\section*{Steady relief of a polished stripe array: limits and scaling}

\subsection*{1. Model and conventions}

Long parallel stripes of metal (tungsten) and dielectric (oxide) alternate with period $L$. The metal stripes have width $w=DL$, with $0<D<1$, and one is centred at $x=0$. The surface height $h(x,t)$ is positive towards the pad, and pressure is positive in compression. Brackets $\langle\cdot\rangle$ denote the average over one period.

The results hold under four premises.
\begin{enumerate}
\item Preston's law holds locally, $\partial_t h=-K(x)Vp(x,t)$, with uniform sliding speed $V$. On the oxide $K=K_d$; on the metal $K=SK_d$. The selectivity $S$ is positive and finite, and $\varepsilon=S-1$.
\item The pad is a homogeneous, isotropic, linear elastic half-space in plane strain, with Young's modulus $E$ and Poisson ratio $\nu$. Slopes are small, and shear traction is left out of the elastic problem.
\item The wafer is rigid, the pad touches it everywhere, and the mean pressure $\langle p\rangle=P$ is fixed.
\item The stripes have vertical walls and are deep enough that neither material is polished through.
\end{enumerate}

\emph{Pad response.} Let the pad fill $z>0$ and carry the pressure $p_k\cos kx$, with $k>0$. The biharmonic Airy function $(p_k/k^2)(1+kz)e^{-kz}\cos kx$ gives zero shear at $z=0$ and the stresses
\begin{equation}
\sigma_{zz}=-p_k(1+kz)e^{-kz}\cos kx,\qquad
\sigma_{xx}=-p_k(1-kz)e^{-kz}\cos kx .
\end{equation}
Integrate Hooke's law, $E\,\partial_z u_z=(1-\nu^2)\sigma_{zz}-\nu(1+\nu)\sigma_{xx}$, over the depth. The $\sigma_{xx}$ term integrates to zero. In full contact the surface displacement $u_z$ equals $h$ up to a constant, so the Fourier amplitudes obey
\begin{equation}\label{eq:pad}
h_k=\frac{2p_k}{E_*k},\qquad E_*=\frac{E}{1-\nu^2}.
\end{equation}

\subsection*{2. Dimensional analysis}

Define the centre-to-centre relief $R=h(L/2)-h(0)$, positive when the metal lies lower. Its steady value can depend on $L$, $P$, $E_*$, the product $K_dV$, and the pure numbers $D$ and $S$.

Take length, pressure and time as base dimensions. Among these quantities $K_dV$ alone contains time, so it drops out of the steady relief. Hence $R/L$ is a function of $P/E_*$, $D$ and $S$. Preston's law and \eqref{eq:pad} are linear, which makes $R$ proportional to $P$. The scales of rate, height and time are
\begin{equation}\label{eq:scales}
v_0=K_dVP,\qquad \ell=\frac{LP}{E_*},\qquad
\tau=\frac{\ell}{\pi v_0}=\frac{L}{\pi K_dVE_*}.
\end{equation}
Here $v_0$ is the rate of blanket oxide. The ratio $R/\ell$ is a function of $D$ and $S$.

Doubling the pitch doubles both the relief and the time scale. Doubling $E_*$ halves both. Pressure changes the relief and leaves $\tau$ fixed; speed does the reverse. At fixed $D$ there is no crossover in $L$, since $L$ scales out of the equations.

\subsection*{3. The steady state}

A steady shape requires one common recession rate $v$. The pressure is therefore uniform on each material, with $Sp_m=p_d$. The load balance is $Dp_m+(1-D)p_d=P$. With $Q=D+(1-D)S=1+(1-D)\varepsilon$,
\begin{equation}\label{eq:dp}
p_m=\frac{P}{Q},\qquad p_d=\frac{SP}{Q},\qquad
\Delta P=p_d-p_m=\frac{P(S-1)}{D+(1-D)S}.
\end{equation}
Both pressures are positive, as full contact requires.

The common rate is $v=v_0S/Q$. Define the erosion rate as the excess over blanket oxide held at the same mean pressure:
\begin{equation}\label{eq:erosion}
v-v_0=v_0D\,\frac{\Delta P}{P}.
\end{equation}
It contains neither $L$ nor $E_*$.

Let $\chi(x)$ equal 1 on the metal and 0 on the oxide. Then $p=P-\Delta P\,(\chi-D)$, with
\begin{equation}\label{eq:chi}
\chi-D=\sum_{n=1}^{\infty}\frac{2\sin n\pi D}{n\pi}\cos\frac{2\pi nx}{L}.
\end{equation}
Apply \eqref{eq:pad} to each term, with $k=2\pi n/L$:
\begin{equation}\label{eq:profile}
h-\langle h\rangle=-\frac{2L\,\Delta P}{\pi^2E_*}\sum_{n=1}^{\infty}\frac{\sin n\pi D}{n^2}\cos\frac{2\pi nx}{L}.
\end{equation}
In $h(L/2)-h(0)$ the even terms cancel and the odd terms double:
\begin{equation}\label{eq:relief}
R=\frac{4(1-\nu^2)L\,\Delta P}{\pi^2E}\,F(D),\qquad
F(D)=\sum_{n\ \mathrm{odd}}\frac{\sin n\pi D}{n^2}.
\end{equation}
At $D=1/2$ the sum is $1-1/3^2+1/5^2-\cdots$, Catalan's constant $G$, equal to 0.91597. There
\begin{equation}
R=\frac{8G}{\pi^2}\,\frac{S-1}{S+1}\,\ell .
\end{equation}

\emph{Slope.} Differentiate \eqref{eq:profile} and use $\sum_{n\ge1}\cos(n\theta)/n=-\ln|2\sin(\theta/2)|$:
\begin{equation}\label{eq:slope}
\partial_xh=\frac{2\Delta P}{\pi E_*}\ln\left|\frac{\sin\pi(x/L+D/2)}{\sin\pi(x/L-D/2)}\right| .
\end{equation}
The squares of the two sines differ by $\sin(2\pi x/L)\sin\pi D$, which is positive for $0<x<L/2$. The profile is thus monotonic between the centres, and $|R|$ is the peak-to-valley height.

At a distance $s\ll\min(w,L-w)$ from a stripe edge,
\begin{equation}\label{eq:edge}
|\partial_xh|\simeq\frac{2|\Delta P|}{\pi E_*}\ln\frac{L\sin\pi D}{\pi s}.
\end{equation}
For $|\Delta P|\ll mE_*$, the slope therefore stays below a chosen bound $m$ outside edge zones of half-width $(L/\pi)\sin(\pi D)\exp(-\pi mE_*/2|\Delta P|)$.

\emph{Dishing and crown.} Split $R=d+c$ into the dishing of the metal, $d=h(w/2)-h(0)$, and the crown of the oxide, $c=h(L/2)-h(w/2)$. Introduce the Clausen function
\begin{equation}
\mathrm{Cl}_2(\theta)=\sum_{n=1}^{\infty}\frac{\sin n\theta}{n^2}=-\int_0^\theta\ln\left(2\sin\frac{u}{2}\right)du .
\end{equation}
Separating even and odd $n$ gives $\mathrm{Cl}_2(\theta)-\mathrm{Cl}_2(\pi-\theta)=\tfrac12\mathrm{Cl}_2(2\theta)$. With this, \eqref{eq:profile} yields
\begin{equation}\label{eq:split}
d=\frac{2L\,\Delta P}{\pi^2E_*}\,\mathrm{Cl}_2(\pi-\pi D),\qquad
c=\frac{2L\,\Delta P}{\pi^2E_*}\,\mathrm{Cl}_2(\pi D).
\end{equation}
The difference $c-d$ is proportional to $\mathrm{Cl}_2(2\pi D)$, which changes sign at $D=1/2$. The crown is the larger part of the relief below this density, and the dishing above it.

\subsection*{4. Limits in selectivity}

Selectivity enters through $\Delta P$, so it sets the amplitude of the profile and leaves its shape fixed. Two rearrangements of \eqref{eq:dp} are
\begin{equation}\label{eq:sat}
\frac{\Delta P}{P}=\frac{1}{1-D}\left(1-\frac1Q\right)=-\frac1D\left(1-\frac SQ\right).
\end{equation}
Expansion gives three regimes:
\begin{equation}
\frac{\Delta P}{P}\simeq
\begin{cases}
\varepsilon\,[1-(1-D)\varepsilon], & (1-D)|\varepsilon|\ll1,\\[4pt]
\dfrac{1}{1-D}\left[1-\dfrac{1}{(1-D)S}\right], & (1-D)S\gg1,\\[10pt]
-\dfrac1D\left[1-\dfrac SD\right], & S\ll D.
\end{cases}
\end{equation}
Near $S=1$ the relief is linear in the mismatch. At large $S$ it saturates, because the oxide then carries the whole load. At small $S$ the metal carries the load and protrudes.

Define the crossovers as the points of half saturation. By \eqref{eq:sat} they lie at $Q=2$ and $Q=2S$:
\begin{equation}
S_+=1+\frac{1}{1-D},\qquad S_-=\frac{D}{1+D}.
\end{equation}
Exchanging the materials, $(D,S)\to(1-D,1/S)$, reverses $\Delta P$. Since $F(1-D)=F(D)$, it also reverses $R$. Results for $S>1$ thus carry over to $S<1$.

\subsection*{5. Limits in density}

Differentiating the series for $F$ gives $F'=\pi\sum_{n\ \mathrm{odd}}\cos(n\pi D)/n$. Summing and integrating from $F(0)=0$,
\begin{equation}\label{eq:Fint}
F(D)=\frac{\pi}{2}\int_0^D\ln\cot\frac{\pi u}{2}\,du,\qquad
F''(D)=-\frac{\pi^2}{2\sin\pi D}.
\end{equation}
So $F$ is concave, with its maximum $G$ at $D=1/2$.

\emph{Near equal widths.} Put $D=1/2+\delta$ and integrate $F''=-\pi^2/(2\cos\pi\delta)$ twice:
\begin{equation}\label{eq:half}
F=G-\frac{\pi^2\delta^2}{4}-\frac{\pi^4\delta^4}{48}+O(\delta^6).
\end{equation}

\emph{Narrow metal.} Insert $\ln\cot y=-\ln y-y^2/3+O(y^4)$ in \eqref{eq:Fint}:
\begin{equation}\label{eq:small}
F=\frac{\pi D}{2}\left[\ln\frac{2e}{\pi D}-\frac{\pi^2D^2}{36}+O(D^4)\right].
\end{equation}
Likewise $\mathrm{Cl}_2(\pi-\theta)=\theta\ln2-\theta^3/24+O(\theta^5)$. Write $b=1-1/S$, so that $\Delta P=Pb/(1-bD)$. For $D\ll1$ and $|b|D\ll1$,
\begin{equation}\label{eq:narrow}
R=\frac{2wPb}{\pi E_*}\ln\frac{2eL}{\pi w}\,\bigl[1+bD+O(D^2)\bigr],
\end{equation}
\begin{equation}
d=\frac{2wPb\ln2}{\pi E_*}\,\bigl[1+bD+O(D^2)\bigr].
\end{equation}
The leading correction, of order $D$, comes from load sharing. The elastic corrections in the series start at order $D^2$.

As $L\to\infty$ at fixed $w$, the dishing tends to a finite value proportional to $w$. The relief grows as $\ln(L/w)$, and this growth lies entirely in the crown.

\emph{Narrow oxide.} Put $f=1-D\ll1$ and take $S>1$. The symmetry of $F$ and \eqref{eq:small} give
\begin{equation}\label{eq:dense}
R=\frac{2\ell}{\pi}\,\frac{f\varepsilon}{1+f\varepsilon}
\left[\ln\frac{2e}{\pi f}-\frac{\pi^2f^2}{36}+O(f^4)\right].
\end{equation}
For $f\varepsilon\ll1$ the load factor is $f\varepsilon(1-f\varepsilon+\cdots)$, and the relief vanishes as $f\ln(1/f)$. For $f\varepsilon\gg1$ it is $1-1/(f\varepsilon)+\cdots$, and each oxide stripe carries nearly the whole load $PL$ per unit length.

The crossover is $f\varepsilon=1$, which is the line $S=S_+$. The limits $f\to0$ and $S\to\infty$ do not commute: taking $f\to0$ first gives zero, while taking $S\to\infty$ first leaves a relief that diverges as $\ln(1/f)$.

\subsection*{6. The density of largest relief}

Fix $L$ and $S>1$. Then $R$ is proportional to $F/Q$, and $Q'=-\varepsilon$. A stationary point $\hat D$ satisfies
\begin{equation}\label{eq:max}
F'Q+\varepsilon F=0 .
\end{equation}
The left side has derivative $F''Q<0$. It equals $\varepsilon G>0$ at $D=1/2$ and tends to $-\infty$ as $D\to1$. There is thus a single maximum, with $\hat D>1/2$. Substituting \eqref{eq:max} in \eqref{eq:relief} gives its height,
\begin{equation}
\hat R=\frac{2\ell}{\pi}\ln\tan\frac{\pi\hat D}{2}.
\end{equation}

For small $\varepsilon$, equation \eqref{eq:half} gives $\hat D=1/2+2G\varepsilon/\pi^2+O(\varepsilon^2)$.

For large $\varepsilon$, maximise \eqref{eq:dense} without its $f^2$ term. The condition is $f\varepsilon=\ln(2/\pi f)$. It is solved by the principal Lambert function $W_0$, defined by $W_0(y)e^{W_0(y)}=y$:
\begin{equation}\label{eq:lambert}
\hat f\simeq\frac{\omega}{\varepsilon},\qquad
\hat R\simeq\frac{2\ell}{\pi}\,\omega\left[1-\frac{\pi^2\hat f^2}{36(1+\omega)}\right],\qquad
\omega=W_0\!\left(\frac{2\varepsilon}{\pi}\right).
\end{equation}
The correction is the $f^2$ term evaluated at $\hat f$; the shift of the maximum enters at higher order because $R$ is stationary. The relief at fixed density saturates with $S$, whereas the largest relief over all densities grows logarithmically.

The plot below shows $R/\ell$ from \eqref{eq:relief} against $D$ for an assumed selectivity $S$ = 10 and, for comparison, for the assumed values 2, 30 and 100. Each curve peaks where it crosses the locus $(2/\pi)\ln\tan(\pi D/2)$, which applies for $D>1/2$ and is drawn as zero below that density. As $S$ grows, the peak rises and moves towards narrow oxide, while at low density the curves for large $S$ nearly coincide because the relief has saturated.

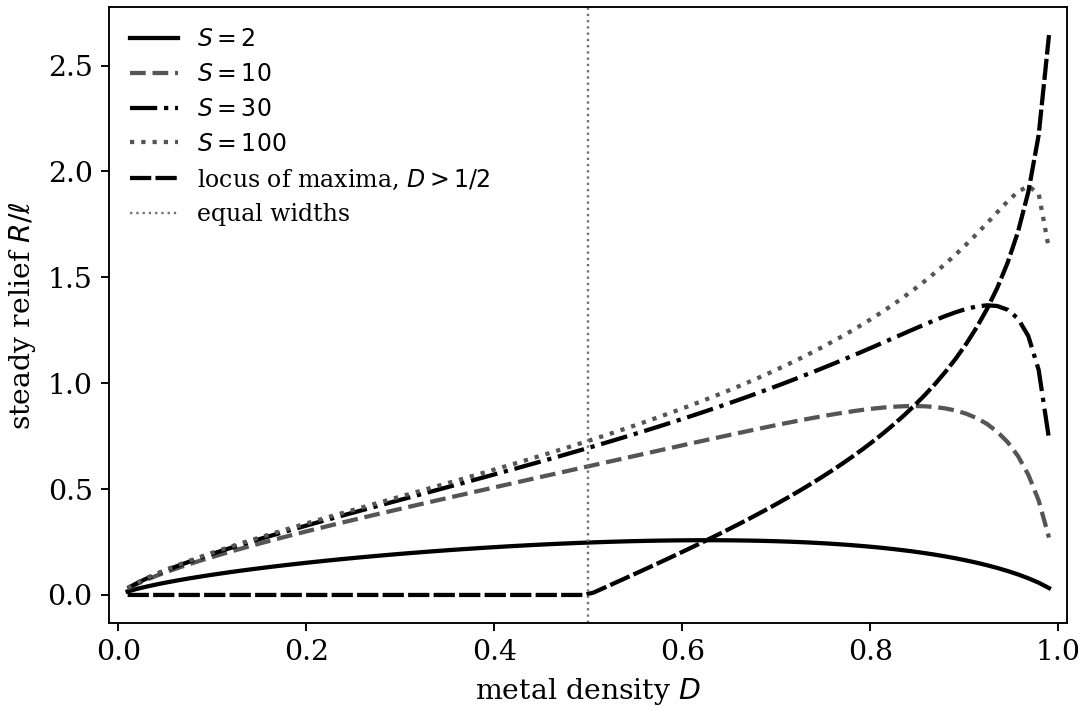

\subsection*{7. Short and long times}

\emph{Any selectivity.} Let $\delta h$ and $\delta p$ be $L$-periodic deviations from the steady solution, with $\langle\delta p\rangle=0$. Define $U=\tfrac12\langle\delta h\,\delta p\rangle$, which is non-negative by \eqref{eq:pad}. Every mode has $k\ge2\pi/L$, so $\langle\delta p^2\rangle\ge2\pi E_*U/L$. While contact stays full,
\begin{equation}
\frac{dU}{dt}=-V\langle K\,\delta p^2\rangle\le-\frac{2\min(1,S)}{\tau}\,U .
\end{equation}
The steady shape therefore attracts. For $S\ge1$ the amplitude $\sqrt U$ decays at least as fast as $e^{-t/\tau}$.

A flat start has $p=P$, so the relief initially grows at the rate $\varepsilon v_0$. This tangent meets the steady value at the crossover time
\begin{equation}\label{eq:tx}
t_\times=\frac{R}{\varepsilon v_0}=\frac{4F(D)}{\pi Q}\,\tau .
\end{equation}

\emph{Weak mismatch.} Write $K=K_d(1+\varepsilon\chi)$. To first order in $\varepsilon$ the cosine amplitudes $h_n$ decouple:
\begin{equation}
\frac{dh_n}{dt}=-\frac{n}{\tau}h_n-\frac{2\varepsilon v_0\sin n\pi D}{n\pi}.
\end{equation}
From a flat start,
\begin{equation}
R(t)=\frac{4\varepsilon\ell}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{\sin n\pi D}{n^2}\left(1-e^{-nt/\tau}\right),\qquad
\frac{dR}{dt}=\frac{2\varepsilon v_0}{\pi}\arctan\frac{\sin\pi D}{\sinh(t/\tau)} .
\end{equation}
The two ends are
\begin{equation}
R(t)\simeq
\begin{cases}
\varepsilon v_0t\left[1-\dfrac{t}{\pi\tau\sin\pi D}\right], & t\ll\tau\sin\pi D,\\[10pt]
\dfrac{4\varepsilon\ell}{\pi^2}\left[F(D)-e^{-t/\tau}\sin\pi D\right], & t\gg\tau .
\end{cases}
\end{equation}
For narrow metal a third regime opens, $\pi D\tau\ll t\ll\tau$. In it $dR/dt\simeq2\varepsilon D\ell/(\pi t)$, so the logarithm of \eqref{eq:narrow} builds up as $\ln t$.

\subsection*{8. Numbers: tungsten and oxide stripes on a hard pad}

Take a pitch of 100 $\mu$m and a mean pressure of 30 kPa. Assume a pad with $E$ = 500 MPa and $\nu$ = 0.3, a tungsten-to-oxide selectivity $S$ = 10, and a blanket oxide rate $v_0$ = 0.5 nm/s. The results below belong to this model.

The scales are $E_*$ = 549 MPa, $\ell$ = 5.46 nm and $\tau$ = 3.48 s. Equations \eqref{eq:dp}, \eqref{eq:erosion}, \eqref{eq:relief}, \eqref{eq:split} and \eqref{eq:tx} give the table.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$D$ & $\Delta P$ (kPa) & $d$ (nm) & $c$ (nm) & $R$ (nm) & $v-v_0$ (nm/s) & $t_\times$ (s)\\
\hline
0.1 & 29.7 & 0.237 & 0.742 & 0.979 & 0.0495 & 0.218\\
0.5 & 49.1 & 1.66 & 1.66 & 3.32 & 0.409 & 0.737\\
0.9 & 142 & 3.56 & 1.13 & 4.69 & 2.13 & 1.04\\
\hline
\end{tabular}
\end{center}

\emph{Density.} The first and last rows share the same $F$. Their reliefs differ by a factor of 4.79, which comes from load sharing. For the first row, the leading term of \eqref{eq:narrow} gives 0.892 nm, and the correction $bD$ raises it to 0.972 nm.

\emph{Selectivity.} At $D=1/2$ the crossover is $S_+=3$, below the assumed selectivity. The relief has reached 81.8\% of its saturation value of 4.05 nm. At the assumed $S$, the crossover $f\varepsilon=1$ lies at $D$ = 0.889.

\emph{Largest relief.} The root of \eqref{eq:max} is $\hat D$ = 0.846, with $\hat R$ = 4.872 nm. The asymptotic form \eqref{eq:lambert} gives $1-\hat f$ = 0.844. Its height is 4.885 nm without the correction and 4.871 nm with it.

\emph{Slope.} At $D=1/2$ and 1 nm from an edge, \eqref{eq:edge} gives a slope of 0.059\%. The small-slope premise is met at this distance and beyond.

\emph{Wafer stiffness.} Replace the rigid wafer by a homogeneous half-space of plane-strain modulus $E_w$, with $h$ its unloaded shape. Both bodies carry the same pressure, so their compliances add in \eqref{eq:pad}. The scales $\ell$ and $\tau$ gain the factor $1+E_*/E_w$, with a crossover at $E_*=E_w$.

For tungsten, the compiled room-temperature values (Blaschke) are $C_{11}$ = 522.39 GPa, $C_{12}$ = 204.37 GPa and $C_{44}$ = 160.58 GPa. The isotropic Voigt average is
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
E_w=\frac{4\mu(3B+\mu)}{3B+4\mu}.
\end{equation}
This gives $E_w$ = 444 GPa, so a wafer with the stiffness of tungsten raises the relief by 0.12\%. A wafer with an assumed oxide value $E_w$ = 70 GPa raises it by 0.78\%. The pad supplies 99.9\% of the compliance in the first case and 99.2\% in the second.